# Early ionic extraction from ground laminate: solution key

**Question.** A flame-retarded laminate is ground to spherical particles of radius $a$ and placed in a large, well-stirred water bath. Mobile bromide is initially spread uniformly through each particle. Show that at short times the fraction of the mobile bromide that has been extracted is

$$F(t)\simeq 6\sqrt{\frac{Dt}{\pi a^2}}-\frac{3Dt}{a^2},$$

bound the error of this formula, and evaluate it for particles of radius 75 μm.

## (a) Premises and dimensionless problem (4 marks)

The premises are:

1. All particles are spheres of the same radius $a$, which stays constant.
2. Mobile bromide moves by Fick's law, with flux $-D\nabla c$ and a constant coefficient $D$. Charge neutrality is kept by accompanying ions, and $D$ is the effective coefficient for this joint motion.
3. Mobile bromide is neither released from bound bromine nor trapped during the extraction.
4. At $t=0$ the concentration is $c=c_0$ throughout the particle.
5. The bath is so large that its bromide concentration is set to zero, and so well stirred that this value holds at the particle surface: $c(a,t)=0$ for $t>0$.

The fraction $F$ is counted relative to the initial mobile bromide, not to the total bromine in the laminate. Since all particles are alike, $F$ for the powder equals $F$ for one particle.

By spherical symmetry, conservation of bromide gives

$$\frac{\partial c}{\partial t}=D\left(\frac{\partial^2 c}{\partial r^2}+\frac{2}{r}\frac{\partial c}{\partial r}\right)=\frac{D}{r}\frac{\partial^2 (rc)}{\partial r^2}.$$

The last form follows from $\partial_r^2(rc)=r\,\partial_r^2c+2\,\partial_rc$. Introduce

$$x=\frac{r}{a},\qquad \tau=\frac{Dt}{a^2},\qquad w(x,\tau)=x\left(1-\frac{c}{c_0}\right).$$

The function $x$ has zero second derivative and does not depend on time, so $w$ obeys the same equation as $rc$:

$$\frac{\partial w}{\partial\tau}=\frac{\partial^2w}{\partial x^2},\qquad 0<x<1.$$

The conditions on $w$ are

- $w(x,0)=0$ for $0<x<1$, from the uniform initial concentration;
- $w(0,\tau)=0$, because $c$ is finite at the centre;
- $w(1,\tau)=1$ for $\tau>0$, from the zero surface concentration.

The maximum principle for the diffusion equation gives $0\le c\le c_0$, hence $0\le w\le 1$. This bound is used below.

## (b) The extracted fraction as an integral (2 marks)

The bromide lost by the particle is its initial content minus its present content. Dividing by the initial content $4\pi a^3c_0/3$ gives

$$F(\tau)=\frac{\int_0^a4\pi r^2(c_0-c)\,dr}{4\pi a^3c_0/3}=3\int_0^1x^2\left(1-\frac{c}{c_0}\right)dx=3\int_0^1x\,w(x,\tau)\,dx.$$

This form needs no surface gradient, which is unbounded as $\tau\to0$.

## (c) Laplace transform (5 marks)

For $s>0$ define

$$\hat w(x,s)=\int_0^\infty e^{-s\tau}w(x,\tau)\,d\tau,\qquad q=\sqrt s.$$

The integral converges because $w$ is bounded. Integration by parts in time turns $\partial_\tau w$ into $s\hat w-w(x,0)=s\hat w$. The problem becomes

$$\frac{d^2\hat w}{dx^2}=q^2\hat w,\qquad \hat w(0,s)=0,\qquad \hat w(1,s)=\frac1s.$$

The general solution is a combination of $\sinh qx$ and $\cosh qx$. The condition at $x=0$ removes $\cosh qx$, and the condition at $x=1$ fixes the remaining coefficient:

$$\hat w(x,s)=\frac{\sinh qx}{s\sinh q}.$$

Since $w\ge0$, the integrals over $x$ and $\tau$ may be exchanged. The transform of $F$ is therefore

$$\hat F(s)=\frac{3}{s\sinh q}\int_0^1x\sinh qx\,dx.$$

Integration by parts gives

$$\int_0^1x\sinh qx\,dx=\left[\frac{x\cosh qx}{q}\right]_0^1-\frac1q\int_0^1\cosh qx\,dx=\frac{\cosh q}{q}-\frac{\sinh q}{q^2}.$$

With $q^2=s$ this yields

$$\hat F(s)=\frac{3\coth\sqrt s}{s^{3/2}}-\frac{3}{s^2}.$$

Short times correspond to large $s$, so the hyperbolic cotangent is expanded in decaying exponentials. For $q>0$ the geometric series converges:

$$\coth q=\frac{1+e^{-2q}}{1-e^{-2q}}=1+2\sum_{n=1}^{\infty}e^{-2nq}.$$

Hence

$$\hat F(s)=\frac{3}{s^{3/2}}-\frac{3}{s^2}+6\sum_{n=1}^{\infty}\frac{e^{-2n\sqrt s}}{s^{3/2}}.$$

## (d) Inverse transform (6 marks)

The required inverse transforms follow from one integral. For $p>0$ and $b>0$ let

$$I=\int_0^\infty \exp\left(-p^2y^2-\frac{b^2}{y^2}\right)dy=e^{-2pb}J,\qquad J=\int_0^\infty e^{-(py-b/y)^2}dy.$$

The substitution $y\to b/(py)$ leaves the square in the exponent unchanged and gives

$$J=\int_0^\infty e^{-(py-b/y)^2}\frac{b}{py^2}\,dy.$$

Add the two expressions for $J$ and set $v=py-b/y$. This variable rises from $-\infty$ to $\infty$, with $dv=(p+b/y^2)\,dy$. Therefore

$$2J=\frac1p\int_{-\infty}^{\infty}e^{-v^2}dv=\frac{\sqrt\pi}{p},\qquad I=\frac{\sqrt\pi}{2p}e^{-2pb}.$$

For $b=0$ the same result is the ordinary Gaussian integral.

Now take $k\ge0$ and substitute $\tau=y^2$, with $p=\sqrt s$ and $b=k/2$:

$$\int_0^\infty e^{-s\tau}\frac{e^{-k^2/(4\tau)}}{\sqrt{\pi\tau}}\,d\tau=\frac{2}{\sqrt\pi}\int_0^\infty e^{-sy^2-k^2/(4y^2)}dy=\frac{e^{-k\sqrt s}}{\sqrt s}.$$

Integrating a function from time zero to $\tau$ divides its transform by $s$. Consequently

$$H_k(\tau)=\int_0^\tau\frac{e^{-k^2/(4\sigma)}}{\sqrt{\pi\sigma}}\,d\sigma\quad\text{has the transform}\quad\frac{e^{-k\sqrt s}}{s^{3/2}}.$$

For $k=0$ the time integral is elementary:

$$H_0(\tau)=\int_0^\tau\frac{d\sigma}{\sqrt{\pi\sigma}}=2\sqrt{\frac{\tau}{\pi}}.$$

The function $\tau$ has the transform $1/s^2$. The first two terms of $\hat F$ therefore come from $6\sqrt{\tau/\pi}-3\tau$. With $k=2n$ in the remaining terms,

$$F(\tau)=6\sqrt{\frac{\tau}{\pi}}-3\tau+R(\tau),\qquad R(\tau)=6\sum_{n=1}^{\infty}\int_0^\tau\frac{e^{-n^2/\sigma}}{\sqrt{\pi\sigma}}\,d\sigma.$$

Summation term by term is justified as follows. Every term of $R$ is nonnegative, so by monotone convergence the transform of the sum is the sum of the transforms. The bound in part (e) makes the series uniformly convergent on bounded time intervals, so its sum is continuous. $F$ is continuous as well, and two continuous functions with the same Laplace transform for all $s>0$ are equal.

## (e) Error bound and short-time result (4 marks)

Since

$$\frac{d}{d\sigma}e^{-n^2/\sigma}=\frac{n^2}{\sigma^2}e^{-n^2/\sigma},$$

each integral in $R$ can be written and bounded as

$$\int_0^\tau\frac{e^{-n^2/\sigma}}{\sqrt{\pi\sigma}}\,d\sigma=\int_0^\tau\frac{\sigma^{3/2}}{n^2\sqrt\pi}\,\frac{d}{d\sigma}e^{-n^2/\sigma}\,d\sigma\le\frac{\tau^{3/2}}{n^2\sqrt\pi}\,e^{-n^2/\tau}.$$

The inequality replaces $\sigma^{3/2}$ by its largest value $\tau^{3/2}$; the other factor is positive. For $n\ge1$ we have $e^{-n^2/\tau}\le e^{-1/\tau}$. With $\sum_{n\ge1}1/n^2=\pi^2/6$ the sum gives

$$0<R(\tau)\le\frac{6\tau^{3/2}}{\sqrt\pi}\,\frac{\pi^2}{6}\,e^{-1/\tau}=(\pi\tau)^{3/2}e^{-1/\tau}.$$

As $\tau\to0$, the factor $e^{-1/\tau}$ vanishes faster than any power of $\tau$. The expansion of $F$ in powers of $\sqrt\tau$ thus has two nonzero terms, and every further coefficient is zero. Dropping $R$ and restoring $\tau=Dt/a^2$ gives

$$\boxed{F(t)\simeq6\sqrt{\frac{Dt}{\pi a^2}}-\frac{3Dt}{a^2}}$$

For a chosen absolute error $\varepsilon$, the formula is sufficient whenever $(\pi\tau)^{3/2}e^{-1/\tau}\le\varepsilon$. Because $R>0$, the formula lies below the full solution.

## (f) Meaning of the two terms (3 marks)

Consider a flat half-space with the same initial and surface concentrations. Let $z$ be the depth divided by $a$, and let $g=1-c/c_0$. The bounded solution of the transformed diffusion equation with $g=1$ at the surface is

$$\hat g(z,s)=\frac{e^{-z\sqrt s}}{s},\qquad\int_0^\infty\hat g\,dz=\frac{1}{s^{3/2}}.$$

By the inverse transform of part (d), the loss per unit area is $2ac_0\sqrt{\tau/\pi}$. A sphere has the surface-to-volume ratio $3/a$. Multiplying the flat loss by this ratio and dividing by $c_0$ gives $6\sqrt{\tau/\pi}$, the first term of the result.

The second term is the correction for curvature. It is negative because the shells that supply the surface have less area the deeper they lie. Relative to the flat term its size is

$$\frac{3\tau}{6\sqrt{\tau/\pi}}=\frac{\sqrt{\pi\tau}}{2}.$$

## (g) Independent check by separation of variables (4 marks)

The function $u=xc/c_0=x-w$ obeys the same diffusion equation, vanishes at $x=0$ and $x=1$, and starts from $u(x,0)=x$. Its sine expansion is

$$u(x,\tau)=\sum_{n=1}^{\infty}b_n\sin(n\pi x)\,e^{-n^2\pi^2\tau},\qquad b_n=2\int_0^1x\sin(n\pi x)\,dx=\frac{2(-1)^{n+1}}{n\pi}.$$

The remaining fraction is $3\int_0^1xu\,dx$. For $\tau>0$ the exponential factors allow integration term by term. Each integral $\int_0^1x\sin(n\pi x)\,dx$ equals $b_n/2$, so

$$F(\tau)=1-\frac32\sum_{n=1}^{\infty}b_n^2e^{-n^2\pi^2\tau}=1-\frac{6}{\pi^2}\sum_{n=1}^{\infty}\frac{e^{-n^2\pi^2\tau}}{n^2}.$$

This series represents the same $F$ as part (d), but was obtained without the Laplace transform. Each exponential decreases with time, so $F$ increases steadily from 0 towards 1.

How far into the extraction can the short-time formula be used? The plot compares $6\sqrt{\tau/\pi}-3\tau$ with the full solution, computed from the sine series, as functions of $\tau$. The curves separate visibly only after more than nine tenths of the mobile bromide has been extracted; the formula then turns downwards, while the full solution continues towards 1.

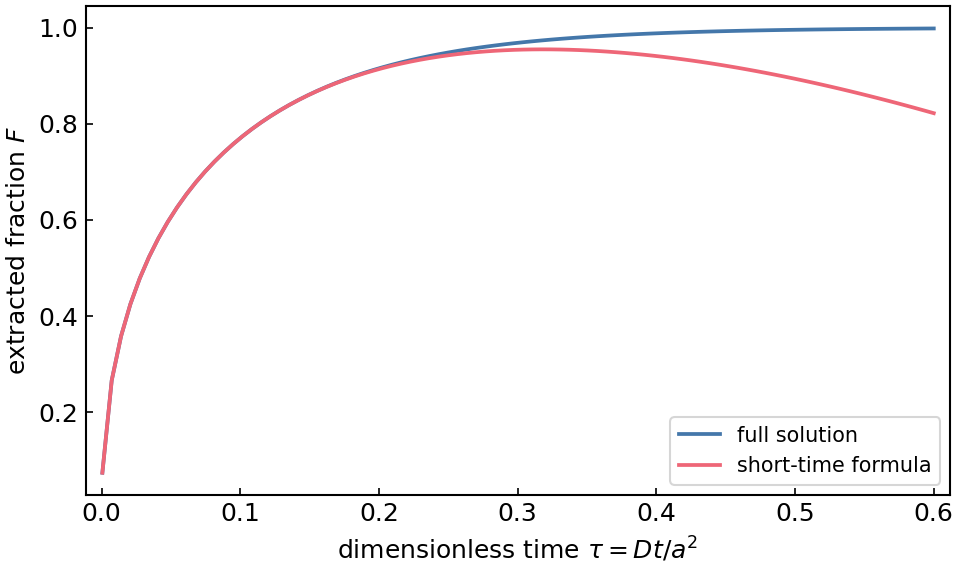

## (h) Time needed for a given fraction (3 marks)

Let $f$ be a required extracted fraction. Setting the short-time formula equal to $f$ gives a quadratic equation in $\sqrt\tau$:

$$3\tau-\frac{6}{\sqrt\pi}\sqrt\tau+f=0.$$

The short-time formula starts at zero and rises until its derivative $3/\sqrt{\pi\tau}-3$ vanishes, at $\tau=1/\pi$. Its value there is $3/\pi$. For $0\le f\le3/\pi$ the root on the rising branch is the smaller one:

$$\sqrt{\tau_f}=\frac{1}{\sqrt\pi}-\sqrt{\frac1\pi-\frac f3},\qquad t_f=\frac{a^2\tau_f}{D}.$$

For $f>0$ the full solution at $\tau_f$ is $f+R(\tau_f)>f$. Since $F$ increases with time, the full solution reaches $f$ before $t_f$. The time $t_f$ is therefore sufficient to extract the fraction $f$ under the stated premises.

## (i) Numerical illustration: bromide from laminate powder (4 marks)

Take a model powder of radius $a$ = 75 μm, extracted for $t$ = 36000 s. The effective bromide diffusion coefficient is an assumed value, $D$ = 10⁻¹⁵ m²/s.

**Dimensionless time.** $\tau=Dt/a^2$ = 0.00640.

**The two terms.**

| Quantity | Value |
|---|---|
| Flat-surface term $6\sqrt{\tau/\pi}$ | 0.271 |
| Curvature term $3\tau$ | 0.0192 |
| Extracted fraction, first minus second | 0.252 |

**Error.** The bound $(\pi\tau)^{3/2}e^{-1/\tau}$ equals 3.95 × 10⁻⁷¹. The series of part (g), summed at the same $\tau$, gives 0.252, in agreement with the short-time formula.

**Answer.** The model powder has released 25.2 % of its initial mobile bromide. Omitting the curvature term would give 27.1 %. To obtain the initial mobile content from the bromide found in the bath, divide the amount found by the extracted fraction 0.252. This factor belongs to the model with the assumed $D$.